# How doping sets the breakdown voltage of a one-sided junction

A photodiode pixel has a heavily doped n⁺ region on a uniformly doped p-substrate with acceptor concentration $N$. Its reverse bias is raised until avalanche multiplication diverges. This guide derives the peak field $E_B$ and the voltage $V_B$ at that point:

$$E_B=\left(\frac{8qN}{C\varepsilon}\right)^{1/8},\qquad V_B=\frac{\varepsilon E_B^2}{2qN}\propto N^{-3/4}.$$

Two routes lead there. The first follows currents through the depletion layer and finds the field first. The second counts the descendants of one electron–hole pair and finds the voltage first. At each stop, write down your prediction before reading on.

## The junction and its conventions

The junction plane is at $x=0$, and the p-side depletion layer occupies $0<x<W$. The problem is one-dimensional. The elementary charge is $q>0$ and the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$. Reverse bias makes the n⁺ side positive, so the field points along $+x$. The symbol $E\ge 0$ denotes its component in that direction, and $E_m$ is its largest value at a given bias.

The voltage $V$ is the total potential drop across the depletion layer. It is the sum of the built-in potential $V_{bi}$ and the applied reverse bias $V_R$. At breakdown the applied bias is therefore $V_B-V_{bi}$.

Electrons and holes share one effective ionisation coefficient,

$$\alpha(E)=CE^7 .$$

It is the mean number of new pairs that one carrier creates per unit length of its path. It depends on the field at the carrier's position and on nothing else. The constant $C$ does not depend on doping.

**Stop and predict.** The n⁺ side is depleted too. What happens to its share of the voltage and of the ionisation when its donor concentration $N_D$ becomes much larger than $N$?

Charge neutrality of the double layer requires $N_Dw=NW$, where $w$ is the depleted width on the n⁺ side. Hence $w/W=N/N_D$. The field falls linearly from the same peak to zero on both sides, so the voltage drops and the ionisation integrals of the two sides also have the ratio $N/N_D$. Both shares of the n⁺ side vanish in the limit $N/N_D\to0$. This limit defines the one-sided junction used below.

## Route 1: currents in a known field profile

### Step 1. Find the field

The ionised acceptors give the charge density $-qN$. Mobile carriers are taken to add nothing to it. Gauss's law then reads

$$\frac{dE}{dx}=-\frac{qN}{\varepsilon}.$$

**Stop and predict.** Where is the field largest, and what shape does it have?

The slope is constant and negative, so the field is a straight line that starts at its peak at the junction:

$$E(x)=E_m-\frac{qN}{\varepsilon}x=E_m\left(1-\frac{x}{W}\right).$$

It vanishes at the depletion edge, which fixes the width:

$$W=\frac{\varepsilon E_m}{qN}.$$

The voltage is the area of the triangle under this line:

$$V=\int_0^W E\,dx=\frac{E_mW}{2}=\frac{\varepsilon E_m^2}{2qN}.$$

### Step 2. Balance the currents

Holes drift towards $+x$ and electrons towards $-x$. Because their charges are opposite, both current densities, $J_p$ and $J_n$, point along $+x$ and are positive.

Each carrier creates $\alpha$ pairs per unit length, so impact ionisation produces pairs at the rate $\alpha(J_n+J_p)/q$ per unit volume. Let $G$ be the rate of thermal and optical generation per unit volume, and let recombination in the depletion layer be zero. In the steady state the continuity equations are

$$\frac{dJ_p}{dx}=\alpha(J_n+J_p)+qG,\qquad
\frac{dJ_n}{dx}=-\alpha(J_n+J_p)-qG .$$

**Stop and predict.** Add the two equations. Which quantity is the same at every position?

The right-hand sides cancel, so the total current density $J=J_n+J_p$ is uniform. The hole equation becomes

$$\frac{dJ_p}{dx}=\alpha J+qG,$$

with $J$ a constant. Integration across the layer gives

$$J_p(W)-J_p(0)=J\int_0^W\alpha\,dx+q\int_0^WG\,dx .$$

At the edge $x=W$ the total current is $J=J_p(W)+J_n(W)$. Substituting $J_p(W)=J-J_n(W)$ and collecting the terms in $J$ gives

$$J\left(1-\int_0^W\alpha\,dx\right)=J_s,\qquad
J_s=J_p(0)+J_n(W)+q\int_0^WG\,dx .$$

The seed current density $J_s$ has three parts: holes that enter from the n⁺ side, electrons that enter from the substrate, and pairs generated inside the layer by heat or light.

### Step 3. Locate the divergence

Define the ionisation integral and the gain by

$$S=\int_0^W\alpha\,dx,\qquad M=\frac{J}{J_s}=\frac{1}{1-S}.$$

**Stop and predict.** Does a larger dark current move the breakdown voltage in this model?

The seed current multiplies the whole expression but does not enter $S$. For any finite positive $J_s$, the current diverges as $S$ rises to 1. The breakdown condition is therefore

$$\int_0^W\alpha\,dx=1,$$

and it does not contain the dark current or the illumination.

### Step 4. Evaluate the ionisation integral

Insert the linear field into $\alpha=CE^7$:

$$S=CE_m^7\int_0^W\left(1-\frac{x}{W}\right)^7dx .$$

**Stop and predict.** A uniform field $E_m$ across the layer would give $CE_m^7W$. By what factor does the triangular profile reduce this?

With $u=1-x/W$ and $dx=-W\,du$, the integral is

$$\int_0^W\left(1-\frac{x}{W}\right)^7dx=W\int_0^1u^7\,du=\frac{W}{8}.$$

The factor is $1/8$. Replacing $W$ by $\varepsilon E_m/(qN)$ gives

$$S=\frac{CE_m^7W}{8}=\frac{C\varepsilon E_m^8}{8qN}.$$

One more power of the field has appeared, because a higher peak field also means a wider layer.

### Step 5. Solve for the field, then the voltage

Setting $S=1$ and $E_m=E_B$ gives

$$E_B^8=\frac{8qN}{C\varepsilon},\qquad
E_B=\left(\frac{8qN}{C\varepsilon}\right)^{1/8}.$$

**Stop and predict.** The peak field rises with doping. Does the breakdown voltage rise as well?

Use the triangle area from Step 1:

$$V_B=\frac{\varepsilon E_B^2}{2qN}
=\frac{\varepsilon}{2qN}\left(\frac{8qN}{C\varepsilon}\right)^{1/4}.$$

The field factor contributes $N^{1/4}$ and the prefactor contributes $N^{-1}$. Their product is $N^{-3/4}$, so the voltage falls. The width at breakdown, $W_B=\varepsilon E_B/(qN)$, varies as $N^{-7/8}$. This shrinking width outweighs the $N^{1/8}$ rise of the field in the product $V_B=E_BW_B/2$.

## Route 2: family trees and potential

This route starts again from a single pair. It uses neither the current equations nor the profile $E(x)$, and it does not need the width of the layer.

### Step 1. Count the children of one pair

Let a pair be born at position $b$ inside the depletion layer. The electron drifts to the junction and crosses the interval from $b$ to $0$. The hole drifts to the depletion edge and crosses the interval from $b$ to $W$. Each carrier creates on average $\alpha\,dx$ new pairs in a path element of length $dx$.

**Stop and predict.** Does a pair born near the high-field junction have more children on average than one born near the low-field edge?

The mean number of children is the sum over both paths:

$$m=\int_0^b\alpha\,dx+\int_b^W\alpha\,dx=\int_0^W\alpha\,dx .$$

The birthplace has dropped out. Between them, the two carriers cross every part of the layer once, and both ionise with the same coefficient. Hence all pairs have the same mean number of children.

### Step 2. Add the generations

One initial pair has on average $m$ children. Each child again has $m$ children on average, wherever it was born, so generation $k$ contains $m^k$ pairs on average. The mean size of the whole family, ancestor included, is

$$1+m+m^2+\dots=\frac{1}{1-m}\qquad(0\le m<1).$$

**Stop and predict.** What happens to this sum at $m=1$?

Every generation then has a mean size of 1, and the sum of infinitely many ones diverges. Breakdown thus begins when a pair replaces itself on average by one new pair:

$$m=1.$$

### Step 3. Express the field through the potential

Let $\phi$ be the electrostatic potential measured from the depletion edge. It is zero at the edge and equals $V$ at the junction, with $E=-d\phi/dx$. Multiply Gauss's law by $2E$:

$$2E\frac{dE}{dx}=-\frac{2qN}{\varepsilon}E=\frac{2qN}{\varepsilon}\frac{d\phi}{dx}.$$

**Stop and predict.** Both ends of this equation are derivatives with respect to $x$. Which combination of $E$ and $\phi$ is constant?

The left-hand side is $d(E^2)/dx$, so $E^2-2qN\phi/\varepsilon$ is constant. At the depletion edge both terms are zero. Therefore

$$E^2=\frac{2qN}{\varepsilon}\phi .$$

The field is now known at each potential, without a solution for its dependence on position.

### Step 4. Count children per volt

Inside the layer $E>0$, so $\phi$ changes monotonically and can replace $x$ as the coordinate. A path element over which the potential changes by $d\phi$ has length $d\phi/E$. The mean number of children becomes

$$m=\int_0^V\frac{\alpha}{E}\,d\phi=\int_0^VCE^6\,d\phi .$$

**Stop and predict.** $E^2$ is proportional to $\phi$. Which power of $V$ will the integral give?

Since $E^6=(E^2)^3$, the integrand is proportional to $\phi^3$, and the result is proportional to $V^4$:

$$m=C\left(\frac{2qN}{\varepsilon}\right)^3\int_0^V\phi^3\,d\phi
=\frac{C}{4}\left(\frac{2qN}{\varepsilon}\right)^3V^4 .$$

### Step 5. Solve for the voltage, then the field

The condition $m=1$ gives the breakdown voltage in one step:

$$V_B=\left(\frac{4}{C}\right)^{1/4}\left(\frac{\varepsilon}{2qN}\right)^{3/4}.$$

The exponent $-3/4$ is visible at once. It comes from $N^3V_B^4$ being constant.

**Stop and predict.** How can you recover the peak field from this voltage?

Apply the relation of Step 3 at the junction, where $\phi=V_B$:

$$E_B^2=\frac{2qN}{\varepsilon}V_B
=\left(\frac{4}{C}\right)^{1/4}\left(\frac{2qN}{\varepsilon}\right)^{1/4}
=\left(\frac{8qN}{C\varepsilon}\right)^{1/4}.$$

Its square root is the peak field found by Route 1. The first equality, rearranged, is $V_B=\varepsilon E_B^2/(2qN)$, so the voltages agree as well.

## Numbers for a p-substrate

Take a model pixel on a p-type silicon substrate with $N=$ 10¹⁵ cm⁻³ at 300 K. The relative permittivity is 11.7 (compiled value, Ioffe Institute). The ionisation constant is an assumed parameter, $C=$ 2 × 10⁻³⁵ cm⁶ V⁻⁷, and the substrate has an assumed thickness of 50 µm. The voltages and fields below are therefore results of this model.

The formulas give a peak field of 2.98 × 10⁵ V/cm, a depletion width of 19.3 µm and a breakdown voltage of 287 V. The depletion width is smaller than the substrate thickness, so the field reaches zero inside the substrate as both routes require.

**Stop and predict.** If the doping is doubled, which changes by the larger factor: the peak field or the voltage?

The field is multiplied by $2^{1/8}=$ 1.09 and the voltage by $2^{-3/4}=$ 0.595. The voltage changes by the larger factor. Four dopings in the same model show the trend:

| $N$ (cm⁻³) | $E_B$ (V/cm) | $W_B$ (µm) | $V_B$ (V) |
|---|---|---|---|
| 5.00 × 10¹⁴ | 2.73 × 10⁵ | 35.3 | 482 |
| 10¹⁵ | 2.98 × 10⁵ | 19.3 | 287 |
| 2.00 × 10¹⁵ | 3.25 × 10⁵ | 10.5 | 170 |
| 1.00 × 10¹⁶ | 3.97 × 10⁵ | 2.57 | 51.0 |

### From breakdown voltage to pixel gain

The two routes also give the gain below breakdown. Since $S=m$ is proportional to $V^4$ and equals 1 at $V_B$,

$$M=\frac{1}{1-(V/V_B)^4}.$$

Let a pixel operate at a total junction voltage of 0.9 times its breakdown voltage. Its gain is 2.91.

**Stop and predict.** A neighbouring pixel has the same junction voltage, but its substrate doping is 1.1 times as high. Is its gain higher or lower?

At fixed voltage the ionisation integral varies as $N^3$, as Step 4 of Route 2 shows. The neighbour's integral is larger by the factor 1.33, and its gain is 7.89. A local excess of doping thus appears as an excess of gain when both pixels share one bias and the same built-in potential.

The gain of the more heavily doped pixel rises more steeply, and its lead over the other pixel widens up to the marked operating voltage of 258 V and beyond. The curves show $M$ against the total junction voltage $V$ for $N=$ 10¹⁵ cm⁻³ and for 1.1 times this doping, with $C=$ 2 × 10⁻³⁵ cm⁶ V⁻⁷ and $\varepsilon_r=$ 11.7 held fixed.

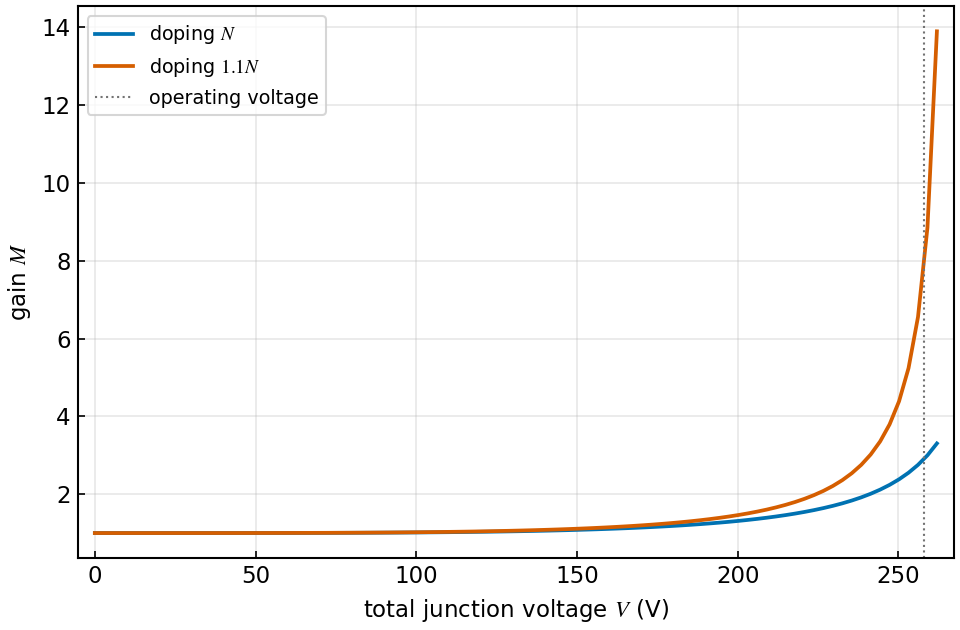

## What each route assumes

### Premises shared by both routes

- The junction is planar and one-sided, with $N/N_D\to0$.
- The p-side doping is uniform, and the depletion layer ends inside the substrate.
- Mobile carriers do not change the space charge.
- Both carriers ionise with the same local coefficient $CE^7$, and $C$ does not depend on $N$.
- Carriers do not recombine inside the depletion layer.

### Premises of Route 1

Route 1 assumes a steady state, which makes the total current uniform. It also assumes a finite positive seed current, because the gain is defined as a ratio to that current. Carriers cross the layer by drift in the directions stated. Breakdown means that the steady current diverges at a fixed seed current.

Uniform doping enters through the linear profile $E(x)$. The factor 8 in $E_B$ comes from the integral of the seventh power of this profile.

### Premises of Route 2

Route 2 does not assume a steady current. It assumes that a carrier's mean number of children in a path element is $\alpha\,dx$ whatever its history, and that the electron and the hole of each pair both complete their paths. Breakdown means that the mean family size diverges.

Uniform doping enters through the proportionality of $E^2$ and $\phi$. The factor 4 in $V_B$ comes from the integral of $\phi^3$.

### Which premise fixes the exponent?

**Stop and predict.** Replace the seventh power by $\alpha=C_pE^p$ with $p>1$ and keep every other premise. Does the exponent $-3/4$ survive?

The integral of Route 1 becomes

$$S=\frac{C_p\,\varepsilon E_m^{p+1}}{(p+1)\,qN}.$$

The condition $S=1$ gives $E_B\propto N^{1/(p+1)}$. With $V_B\propto E_B^2/N$ this leads to

$$V_B\propto N^{-(p-1)/(p+1)} .$$

For $p=7$ the exponent is $-6/8=-3/4$. The doping law thus rests on the seventh power in the ionisation coefficient together with the uniform space charge of the substrate.